**Maximum pull rate with advected sensible heat**

A long crystal of radius R is pulled upward at steady speed v from a flat interface fixed at z = 0, with z pointing up into the crystal. Its temperature T(z) is uniform over each cross-section, and its conductivity k, density ρ and specific heat c are constant. The side loses heat H(T − Tₑ) per unit area to surroundings at Tₑ, with H constant, and T → Tₑ far from the interface. The latent heat per unit mass is L. Define

Δ = Tₘ − Tₑ > 0, κ = k/(ρc), β = √(2H/(kR)), S = cΔ/L.

The melt supplies a heat flux q ≥ 0 to the interface. The maximum pull rate is the largest v compatible with this condition.

**A wrong attempt**

The following argument is wrong. For a stationary fin, kT″ = (2H/R)(T − Tₑ), so T − Tₑ = Δ exp(−βz), and the flux entering the crystal is kβΔ. Each unit mass gives up latent heat L and sensible heat cΔ. With q = 0, the interface balance is therefore taken as

ρv(L + cΔ) = kβΔ,

which gives

v_wrong = κβ S/(1 + S).

**The symptom**

At v_wrong, freezing releases the flux ρLv_wrong, while the crystal conducts away kβΔ. The difference is ρcv_wrongΔ, a fraction S/(1 + S) of the conducted flux. It has no source, because q = 0.

**The faulty line**

The fault is the balance ρv(L + cΔ) = kβΔ. Solid and melt are both at Tₘ at the interface, so no sensible heat is released there. The crystal releases it while cooling along its length, and it belongs in the heat equation, from which the stationary fin omitted it. Deleting cΔ from the balance but keeping the stationary gradient would give κβS, which is too large by the factor √(1 + S) compared with the result below.

**The mended derivation**

In the moving crystal,

kT″ − ρcvT′ = (2H/R)(T − Tₑ).

The decaying solution is T − Tₑ = Δ exp(−mz), where m > 0 satisfies

m² + (v/κ)m = β²,
m = ½[√(v²/κ² + 4β²) − v/κ].

The interface balance is

q + ρLv = kmΔ.

Since dm/dv = −m/[κ√(v²/κ² + 4β²)] < 0, q = kmΔ − ρLv falls as v rises. The maximum rate is thus reached at q = 0, where m = v/(κS). Substitution in the equation for m gives

(v²/κ²)(1/S² + 1/S) = β²,

and hence

**v_max = κ √(2H/(kR)) S/√(1 + S).**

At this rate the total side loss, divided by the cross-sectional area, is ρv_max(L + cΔ): the sensible heat is counted once.

**Size of the error**

Consider a model of a 150 mm silicon crystal in hot graphite surroundings. The assumed parameters are k = 25 W/(m K), ρ = 2300 kg/m³, c = 1000 J/(kg K), L = 1800 J/g, H = 150 W/(m² K), Tₘ = 1700 K and Tₑ = 1200 K. Then S = 0.278, and

v_max = 2.03 mm/min,
v_wrong = 1.79 mm/min.

The ratio v_wrong/v_max = 1/√(1 + S) means that the slip underestimates the model's maximum pull rate by 11.5 %.

The conducted flux kmΔ falls as v rises and meets the growing latent flux ρLv at v_max. The wrong balance instead sets ρv(L + cΔ) against the constant stationary flux kβΔ, and these two lines already cross at v_wrong. All four fluxes are plotted against the pull rate for the silicon model, with the diameter of 150 mm, the surroundings at 1200 K and the other parameters above held fixed.

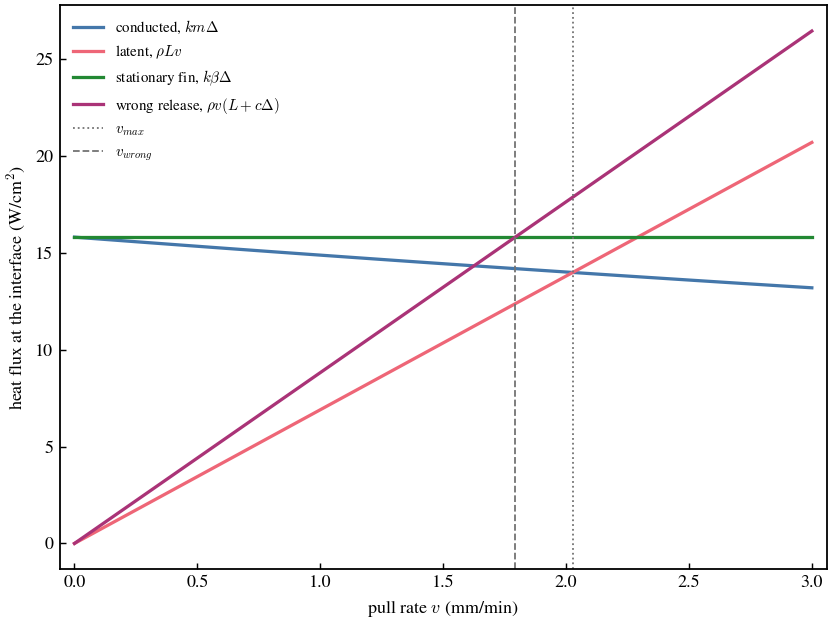

